## Problem

An opening of width $W=$ 1000 nm is developed for $t=$ 60 s in a positive-tone resist film of thickness $H=$ 400 nm. Airborne amine has neutralised part of the photoacid near the top surface and left a skin that dissolves more slowly. How far does the skin shift the foot of the sidewall, and how much narrower is the opening at the substrate?

I treat a model resist, uniform along the line. Let $z$ be the depth below the top surface and $u$ the lateral distance from one nominal edge into the opening. The clean dissolution rate is

$$R(u)=g\,u \quad (0<u\le W/2),$$

mirrored about the centre of the opening, with an assumed gradient $g=$ 0.05 s⁻¹. The resist outside the opening does not dissolve. The skin has an assumed thickness $d=$ 60 nm, and in it the rate is lowered by an assumed fraction $\varepsilon=$ 0.1:

$$\delta R=-\varepsilon R\ \ (z<d),\qquad \delta R=0\ \ (z>d).$$

Developer covers the whole top surface of the opening from time zero.

**Sign convention.** The outward normal $\hat n$ points from the developed opening into the remaining resist. A positive displacement $\delta n$ means that more resist is removed.

## Solution

### 1. Change of arrival time

The front reaches each point at a time $T$ that obeys the eikonal equation

$$|\nabla T|^2=\frac{1}{R^2},\qquad T=0 \text{ at } z=0.$$

I replace $R$ by $R+\delta R$ and $T$ by $T+\delta T$ and keep first-order terms:

$$2\,\nabla T\cdot\nabla\delta T=-\frac{2\,\delta R}{R^3}.$$

Along the unperturbed path, with arc length $s$ and unit tangent $\hat s$, $\nabla T=\hat s/R$. Hence

$$\frac{d\,\delta T}{ds}=-\frac{\delta R}{R^2}
\quad\Rightarrow\quad
\delta T=-\int_{\text{path}}\frac{\delta R}{R^2}\,ds .$$

The integration constant vanishes because the surface still starts at time zero. At the lower face of the skin $\delta R$ jumps, but the arrival time is continuous, so the integral runs straight through. Its unit is (nm/s)/(nm/s)² × nm = s.

### 2. Displacement of the edge

The developed edge is the contour $T=t$. After the perturbation, a point moved by $\delta n$ along $\hat n$ must satisfy

$$T+\frac{\delta n}{R_{\rm edge}}+\delta T=t .$$

Since $T=t$ on the old edge,

$$\boxed{\;\delta n=-R_{\rm edge}\,\delta T=R_{\rm edge}\int_{\text{path}}\frac{\delta R}{R^2}\,ds\;}$$

A slow skin has $\delta R<0$, so $\delta n<0$: resist is left behind.

### 3. The unperturbed path

For $R=gu$ I use

$$T(u,z)=\frac1g\,\operatorname{arsinh}\frac{z}{u}.$$

It vanishes at $z=0$, and its squared gradient is

$$\frac{1}{g^2(u^2+z^2)}\left(1+\frac{z^2}{u^2}\right)=\frac{1}{g^2u^2},$$

as required. The paths normal to its contours are circular arcs about the top corner $u=z=0$:

$$u=\rho\cos\theta,\qquad z=\rho\sin\theta,\qquad ds=\rho\,d\theta .$$

The contour $T=t$ is the straight sidewall $z=u\sinh(gt)$. With $gt=$ 3, the foot at $z=H$ has

- lateral position $u_e=H/\sinh(gt)=$ 39.9 nm,
- path radius $\rho=\sqrt{u_e^2+H^2}=$ 402 nm,
- sidewall angle from the substrate $\theta_e=\arctan(H/u_e)=$ 84.3°,
- local rate $R_{\rm edge}=gu_e=$ 2.00 nm/s.

The radius is smaller than $W/2=$ 500 nm, so the arc stays in the near half of the opening. Beyond the centre the mirrored rate is below $gu$. No path through that region can therefore beat the arc, and the solution for $R=gu$ holds at the foot.

### 4. The skin integral

Inside the skin $\delta R/R^2=-\varepsilon/(gu)$. The arc leaves the skin where $\sin\theta_d=d/\rho$, so

$$\delta T=\frac{\varepsilon}{g}\int_0^{\theta_d}\frac{d\theta}{\cos\theta}
=\frac{\varepsilon}{g}\,\operatorname{artanh}\frac{d}{\rho}.$$

With the numbers,

$$\delta T=\frac{0.1}{0.05\ \text{s}^{-1}}\,\operatorname{artanh}\frac{60\ \text{nm}}{402\ \text{nm}}=0.301\ \text{s}.$$

The normal displacement of the edge at the foot is

$$\delta n=-(2.00\ \text{nm/s})(0.301\ \text{s})=−0.600\ \text{nm}.$$

### 5. Width at the substrate

The bottom width is measured at fixed $z=H$, not along the normal. The outward normal has lateral component $\sin\theta_e$, so the foot moves sideways by

$$\delta x=\frac{\delta n}{\sin\theta_e}=−0.603\ \text{nm},$$

where positive $\delta x$ widens the opening. Both walls move, and the bottom width goes from

$$W-2u_e=920.14\ \text{nm}\quad\text{to}\quad W-2u_e+2\,\delta x=918.94\ \text{nm}.$$

**Answer for the model:** each foot is displaced by −0.600 nm along the outward normal, and the opening is 1.21 nm narrower at the substrate.

### 6. Why the path matters

Suppose I had integrated down the vertical column above the foot. There $R=R_{\rm edge}$ throughout, and the same integral would give $\delta n=-\varepsilon d=$ −6 nm, which is 9.99 times the correct value. The real path crosses the skin near $u=\rho$, where the rate is $g\rho=$ 20.1 nm/s. The front spends little time there, so slowing it costs little.

### 7. Check at finite skin strength

I can also find the delay at the foot without expanding in $\varepsilon$. Let the front first leave the skin at lateral position $u'$. The skin then takes $\operatorname{arsinh}(d/u')/[(1-\varepsilon)g]$. Below it, the time $\tau$ from $(u',d)$ to the foot follows from

$$\cosh(g\tau)=1+\frac{(u'-u_e)^2+(H-d)^2}{2u'u_e},$$

which vanishes at the source and satisfies the eikonal equation for $R=gu$. Minimising the sum over $u'$ gives the first arrival. Subtracting $t$ leaves a delay of 0.332 s, against 0.301 s at first order. The linear formula is thus low by 9.3% of the full delay for this skin.

The first-order delay at the foot is compared with the full delay as the rate reduction $\varepsilon$ varies, with $d=$ 60 nm, $H=$ 400 nm, $g=$ 0.05 s⁻¹ and $t=$ 60 s held fixed. The full delay lies above the first-order line, and the gap widens as the skin becomes slower.

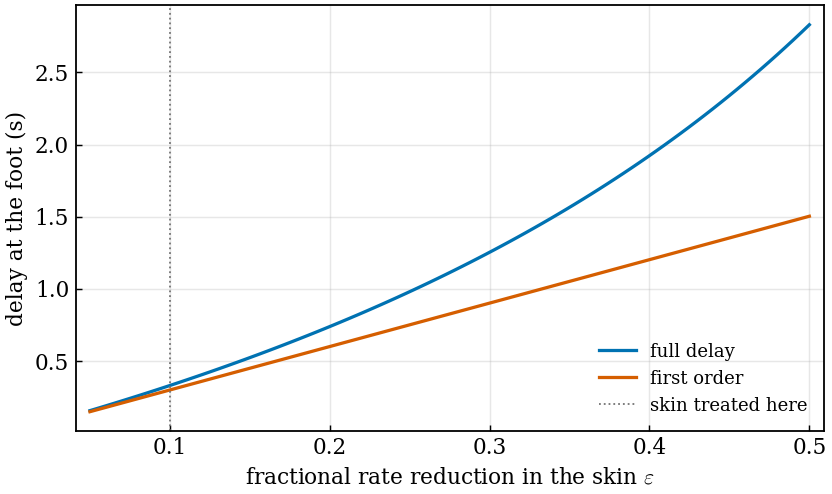

